Question: When does intervalley transfer make the drift velocity fall as the field rises?

Suppose that the electrons of a semiconductor are shared between a lower conduction valley with mobility μ₁ and upper valleys with a smaller mobility μ₂. A stronger field drives the electrons of each valley faster, but it also moves electrons into the slow valleys. What condition decides whether the average drift velocity rises or falls? Is μ₁ > μ₂, together with some transfer, enough? I would like to see every step, and a worked case for a wide-gap semiconductor such as wurtzite AlN near 450 kV/cm.

Answer

Transfer into a slower valley is not enough: it has to be sufficiently steep as a function of the field. With F the field and n₁, n₂ the densities in the lower and upper valleys, the drift velocity falls with rising field if and only if

−(F/n₁)(dn₁/dF) · (μ₁ − μ₂)/(μ₁ + μ₂n₂/n₁) > 1,

under the four premises that follow.

1. Premises and conventions

(P1) The electron gas is homogeneous and in a steady state. A uniform field of magnitude F > 0 acts along a fixed crystal axis, and the electrons drift along that axis. Velocities are counted positive in the direction of the force on an electron, which is opposite to the field. The elementary charge is q > 0.

(P2) Each electron belongs to one of two groups, called valley 1 and valley 2. A group may consist of several equivalent minima, and its density counts all of them. The drift velocities of the groups are μ₁F and μ₂F, where the mobilities do not depend on F and μ₁ > μ₂ > 0.

(P3) The total density n = n₁ + n₂ does not depend on F.

(P4) The steady-state densities n₁(F) and n₂(F) are positive and differentiable.

The drift velocity v is the average over all electrons, so the current density has magnitude J = qnv. Negative differential mobility means dv/dF < 0. By (P3), dJ/dF = qn dv/dF, so the differential conductivity has the same sign as the differential mobility.

2. The criterion

The currents of the two valleys add: J = q(n₁μ₁ + n₂μ₂)F. Dividing by qn gives

v = μF, with μ = (n₁μ₁ + n₂μ₂)/n.   (1)

The mean mobility μ is a weighted average of μ₁ and μ₂, so it lies between them and is positive. It depends on the field through the populations.

Differentiate (1) with the product rule, holding n, μ₁ and μ₂ fixed as (P2) and (P3) require:

dv/dF = μ + (F/n)(μ₁ dn₁/dF + μ₂ dn₂/dF).

Differentiating n₁ + n₂ = n gives dn₂/dF = −dn₁/dF, since each electron that leaves one valley enters the other. Hence

dv/dF = μ + (F/n)(μ₁ − μ₂) dn₁/dF.   (2)

The first term is the gain in velocity that a small rise in field would give with the populations frozen. The second term is the change due to transfer: a fraction −dn₁/n of the electrons changes valley, and each of them loses the drift velocity (μ₁ − μ₂)F.

To compare the two terms, take μ out as a factor. Using nμ = n₁μ₁ + n₂μ₂,

dv/dF = μ [1 + F (dn₁/dF)(μ₁ − μ₂)/(n₁μ₁ + n₂μ₂)].

Because n₁ > 0, the last denominator can be written as n₁(μ₁ + μ₂n₂/n₁). Define

L = −(F/n₁)(dn₁/dF),   C = (μ₁ − μ₂)/(μ₁ + μ₂n₂/n₁),   K = LC.   (3)

Then

dv/dF = μ(1 − K).   (4)

Since μ > 0, the sign of dv/dF is the sign of 1 − K. Therefore dv/dF < 0 if and only if

K = −(F/n₁)(dn₁/dF) · (μ₁ − μ₂)/(μ₁ + μ₂n₂/n₁) > 1.   (5)

This is the intervalley-transfer criterion. Every step from (1) to (4) is an equality, so the condition is both necessary and sufficient under (P1) to (P4). No mechanism of transfer has been assumed. A maximum or minimum of v(F) lies at a field where K = 1.

3. What the criterion demands

The factor L = −d ln n₁/d ln F is the fractional loss of lower-valley electrons per fractional rise in field. The factor C measures the mobility contrast. Their product also has a direct meaning: from v = μF one has dv/dF = μ(1 + d ln μ/d ln F), and comparison with (4) gives

K = −d ln μ/d ln F.   (6)

So (5) says that the mean mobility must fall locally faster than 1/F.

The numerator of C is smaller than μ₁ and its denominator is larger than μ₁, so 0 < C < 1. The criterion therefore requires L > 1. Since d(n₁F)/dF = n₁(1 − L), this means that the current carried by valley 1 must itself fall with the field. In the limit μ₂ → 0 at fixed populations, C tends to 1 and L > 1 becomes sufficient as well.

A second necessary condition follows from writing everything in terms of the population ratio. Define

r = n₂/n₁,   b = μ₂/μ₁,   s = d ln r/d ln F,

so that r > 0 and 0 < b < 1. The number s is the steepness of the transfer. From n₁ = n/(1 + r),

L = d ln(1 + r)/d ln F = sr/(1 + r).

The contrast factor and the mean mobility become

C = (1 − b)/(1 + br),   μ = μ₁(1 + br)/(1 + r).   (7)

Multiplying L by C separates the steepness from the state of the populations:

K = s g(r),   with g(r) = (1 − b)r/[(1 + r)(1 + br)].   (8)

To find the largest value of g, divide its numerator and denominator by r. This gives g = (1 − b)/D, with

D = 1 + b + 1/r + br = (1 + √b)² + (1/√r − √(br))².   (9)

The second form is checked by expanding the two squares, whose cross terms 2√b and −2√b cancel. The last square vanishes at r = 1/√b and is positive elsewhere. Using 1 − b = (1 − √b)(1 + √b), the maximum is

g_max = (1 − √b)/(1 + √b).   (10)

Because 0 < g ≤ g_max, the criterion sg > 1 cannot be met unless

s > (1 + √b)/(1 − √b).   (11)

The right side exceeds 1 for every allowed b. If r grows in proportion to F, then s = 1: electrons move steadily into the slow valley, yet v rises at every field. This is a counterexample to the idea that μ₁ > μ₂ and some transfer suffice.

If r is a power of F with a constant positive exponent s, then r passes through every positive value, including 1/√b. In that case (11) is also sufficient for a range of negative differential mobility to exist.

4. Populations from an energy balance

Applying (5) requires a law for the populations. Two further premises define a hot-electron model that supplies one.

(P5) The valleys are parabolic, and the minimum of valley 2 lies an energy Δ > 0 above that of valley 1. The populations are those of one nondegenerate Maxwell–Boltzmann distribution, with an electron temperature Tₑ and a chemical potential common to both valleys.

(P6) The mean power lost to the lattice per electron, by all processes together, is (3/2)k(Tₑ − T)/τ. Here k is Boltzmann's constant, T > 0 is the fixed lattice temperature, and τ is a constant energy relaxation time.

Let group i have Mᵢ equivalent minima at energy Eᵢ, each with density-of-states mass mᵢ. Its density of states at energy E above Eᵢ is proportional to Mᵢ mᵢ^(3/2) (E − Eᵢ)^(1/2). Multiply by exp(−E/kTₑ) and integrate from Eᵢ to infinity. The substitution y = (E − Eᵢ)/kTₑ gives

nᵢ ∝ Mᵢ mᵢ^(3/2) (kTₑ)^(3/2) exp(−Eᵢ/kTₑ) ∫ √y exp(−y) dy,

where y runs from 0 to infinity. The integral, the power of kTₑ and the omitted factor containing the chemical potential are the same for both groups. They cancel in the ratio, leaving

r = G exp(−x),   x = Δ/kTₑ,   G = (M₂/M₁)(m₂/m₁)^(3/2).   (12)

The field does work on the electrons at the mean rate qFv = qμF² per electron. In a steady state their stored energy is constant, including the energy Δ held by each upper-valley electron. The work done must therefore equal the loss in (P6). With θ = Tₑ − T,

qμF² = (3/2)kθ/τ.   (13)

For F > 0 this makes θ positive. With x₀ = Δ/kT, the variable x then lies between 0 and x₀, and kθ = Δ(1/x − 1/x₀). Inserting this and the mean mobility (7) into (13) gives

(F/Fₛ)² = (1/x − 1/x₀)(1 + r)/(1 + br),   Fₛ = √(3Δ/(2qμ₁τ)).   (14)

Equations (1), (7), (12) and (14) give the whole velocity–field curve, with x as parameter.

The steepness s follows from three logarithmic derivatives. First, from the expression for kθ,

d ln θ/dx = −(1/x²)/(1/x − 1/x₀) = −1/w,   where w = x(1 − x/x₀) > 0.

Equation (12) gives d ln r/dx = −1, so by the chain rule

d ln r/d ln θ = w.   (15)

Second, from (7),

d ln μ/d ln r = br/(1 + br) − r/(1 + r) = −g(r).

Combining this with (15),

d ln μ/d ln θ = −H,   where H = g(r) x (1 − x/x₀) > 0.   (16)

Third, the logarithm of (13) reads 2 ln F + ln μ = ln θ + constant. Differentiating it with respect to ln θ and using (16),

d ln F/d ln θ = (1 + H)/2.   (17)

This derivative is positive, so F increases strictly with θ. Because μ stays between μ₂ and μ₁, equation (13) shows that F runs from zero to infinity as θ does. Each field thus has a single electron temperature, which depends differentiably on the field, and the model satisfies (P4).

Dividing (15) by (17) gives the steepness, and (8) then gives K:

s = 2w/(1 + H),   K = 2H/(1 + H).   (18)

Substituting into (4),

dv/dF = μ(1 − H)/(1 + H).   (19)

In this model the criterion K > 1 is therefore equivalent to H > 1, or, written out,

g(r) · (Δ/kTₑ) · (1 − T/Tₑ) > 1.   (20)

Equation (18) also gives K < 2, so the slope obeys dv/dF > −μ. The denominator 1 + H expresses a feedback: transfer lowers the mean mobility, which lowers the power absorbed at a given field and so restrains further heating.

5. The range of fields with negative slope

As F → 0, x tends to x₀, and as F → ∞, x tends to 0. In both limits w vanishes while g stays bounded by (10). Hence H tends to 0, and by (19) the velocity rises with the field at both ends of the curve.

To see what happens in between, put u = ln(r√b) = ln(G√b) − x. Then 1/r + br = 2√b cosh u, so (9) becomes D = 1 + b + 2√b cosh u, and

ln H = ln(1 − b) − ln D + ln x + ln(1 − x/x₀).

Differentiate twice, using du/dx = −1 and cosh²u − sinh²u = 1:

d²(ln H)/dx² = −[2√b(1 + b) cosh u + 4b]/D² − 1/x² − 1/(x₀ − x)².   (21)

All three terms are negative, so ln H is strictly concave. It tends to −∞ at both ends of its range and therefore has a single maximum. If the maximum of H does not exceed 1, there is no negative differential mobility. If it exceeds 1, the equation H = 1 has two roots, and the slope is negative on the single interval between them. The root with larger x belongs to the lower field and is the threshold, where v has a local maximum. The root with smaller x marks a local minimum of v, beyond which the velocity rises again.

The function H contains the parameters b, G and x₀ and no others. At fixed b, the electron temperatures at the two ends of the interval are thus independent of μ₁ and τ. By (14), the two fields scale as 1/√(μ₁τ).

There is also a lower bound on the valley separation. Completing the square gives w = x₀/4 − (x − x₀/2)²/x₀, so w ≤ x₀/4 and H ≤ g_max x₀/4. Whatever the value of G, H cannot exceed 1 unless

Δ > 4kT(1 + √b)/(1 − √b).   (22)

6. Consequence for a small space charge

The density n does not appear in (12) or (14), so the model gives the same v(F) at every density. To follow a small departure from uniformity, replace (P1) and (P3) by these premises: the electrons move with the local, instantaneous velocity v(F); there is no diffusion; and the medium has a constant permittivity ε and a fixed, uniform positive charge density qN.

Let z increase in the direction of electron drift, so that the z component of the electric field is −F. Gauss's law and the continuity equation are

ε ∂F/∂z = q(n − N),   ∂n/∂t + ∂(nv)/∂z = 0.

Write n = N + δn and F = F₀ + δF about a uniform state with constant field F₀, velocity v₀ and slope v′ = dv/dF. To first order in the disturbance,

ε ∂δF/∂z = q δn,   ∂δn/∂t + v₀ ∂δn/∂z + Nv′ ∂δF/∂z = 0.

Eliminating ∂δF/∂z gives

∂δn/∂t + v₀ ∂δn/∂z = −(qNv′/ε) δn.

For an initial profile φ(z), substitution confirms the solution δn = φ(z − v₀t) exp(−qNv′t/ε). The disturbance travels with the electrons. By (4) it decays when K < 1 and grows when K > 1, in the latter case by a factor e in the time

t_g = ε/[qNμ(K − 1)].   (23)

7. Numerical illustration

Take a model wide-gap semiconductor standing for wurtzite AlN, with a field F = 450 kV/cm along the c axis and a lattice temperature T = 300 K. The one material value used is the static dielectric constant of AlN parallel to c, ε/ε₀ = 9.21 (compiled value, Feneberg 2013). The following parameters are assumed, so the results belong to the model and not to AlN itself:

lower-valley mobility μ₁ = 50 cm²/(V s)
upper-valley mobility μ₂ = 5 cm²/(V s)
valley separation Δ = 0.7 eV
density-of-states ratio G = 30
energy relaxation time τ = 50 fs
electron density N = 10¹⁷ cm⁻³

These give b = 0.10, x₀ = 27.1 and Fₛ = 648 kV/cm. The necessary condition (11) demands a steepness above 1.92. The necessary condition (22) demands a valley separation above 0.199 eV, which the assumed Δ exceeds.

Solving (14) together with (12) at the given field yields x = 3.36, which corresponds to kTₑ = 0.208 eV. The population ratio is r = 1.04, so a fraction 0.510 of the electrons is in the upper valleys. From (7) and (1), the mean mobility is μ = 27.0 cm²/(V s) and the drift velocity is v = 1.22 × 10⁷ cm/s.

Equations (8) and (16) give g = 0.416, w = 2.94 and H = 1.22. By (18) the steepness is s = 2.65, above the bound (11). The two factors of the criterion are

L = −(F/n₁)(dn₁/dF) = 1.35,
C = (μ₁ − μ₂)/(μ₁ + μ₂n₂/n₁) = 0.815.

Their product is K = 1.10, which exceeds 1, so (5) is satisfied. In terms of (2), the frozen-population term is 27.0 cm²/(V s) and transfer subtracts 29.8 cm²/(V s), leaving

dv/dF = −2.7 cm²/(V s).

The two roots of H = 1 are x = 4.08 and x = 2.10. By (14), the first is the threshold at 354 kV/cm, where the velocity peaks at 1.23 × 10⁷ cm/s. The second is the local minimum at 796 kV/cm, where the velocity is 1.16 × 10⁷ cm/s. The model has negative differential mobility between these two fields, and 450 kV/cm lies inside that interval. At this field, by (23), a small space-charge disturbance grows by a factor e in 18.7 ps, during which it drifts 2.27 μm.

The drift velocity v from (1), (7), (12) and (14) is plotted against the field for the assumed μ₂ and for twice and three times that value, with μ₁, Δ, G, τ and T held fixed. For b = 0.1 it falls between the marked fields of 354 and 796 kV/cm, where K = 1; for b = 0.2 it only flattens to a plateau, and for b = 0.3 it rises throughout. Electrons move into slower valleys in all three cases, so transfer alone does not make the velocity fall.

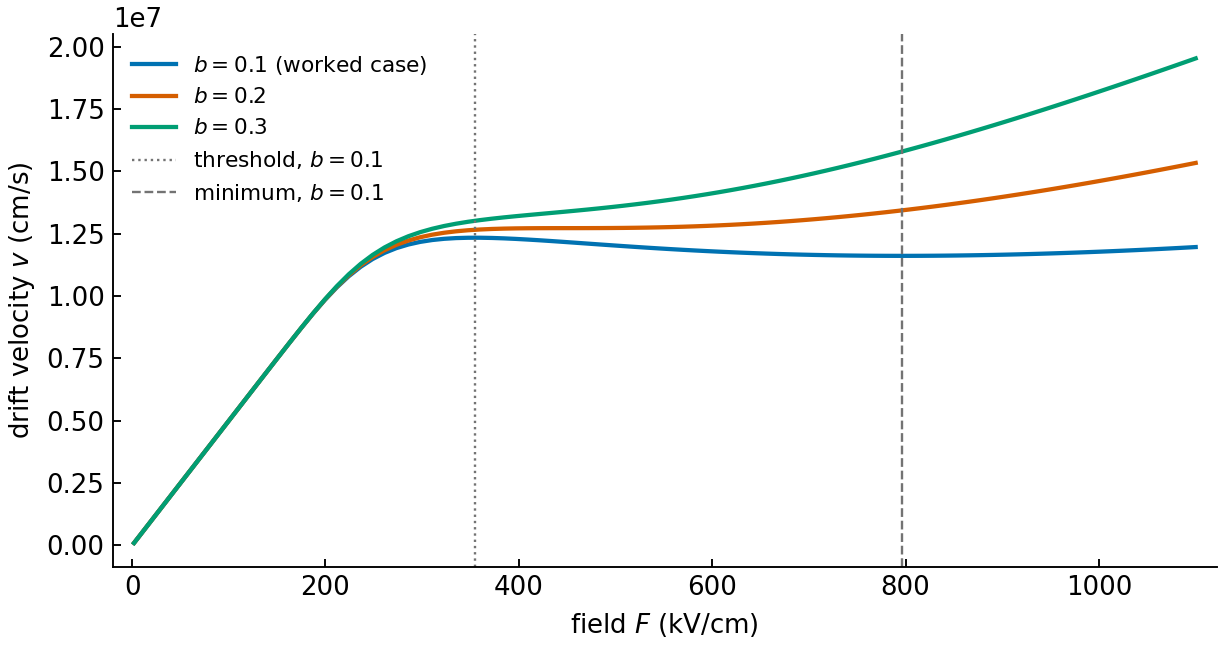

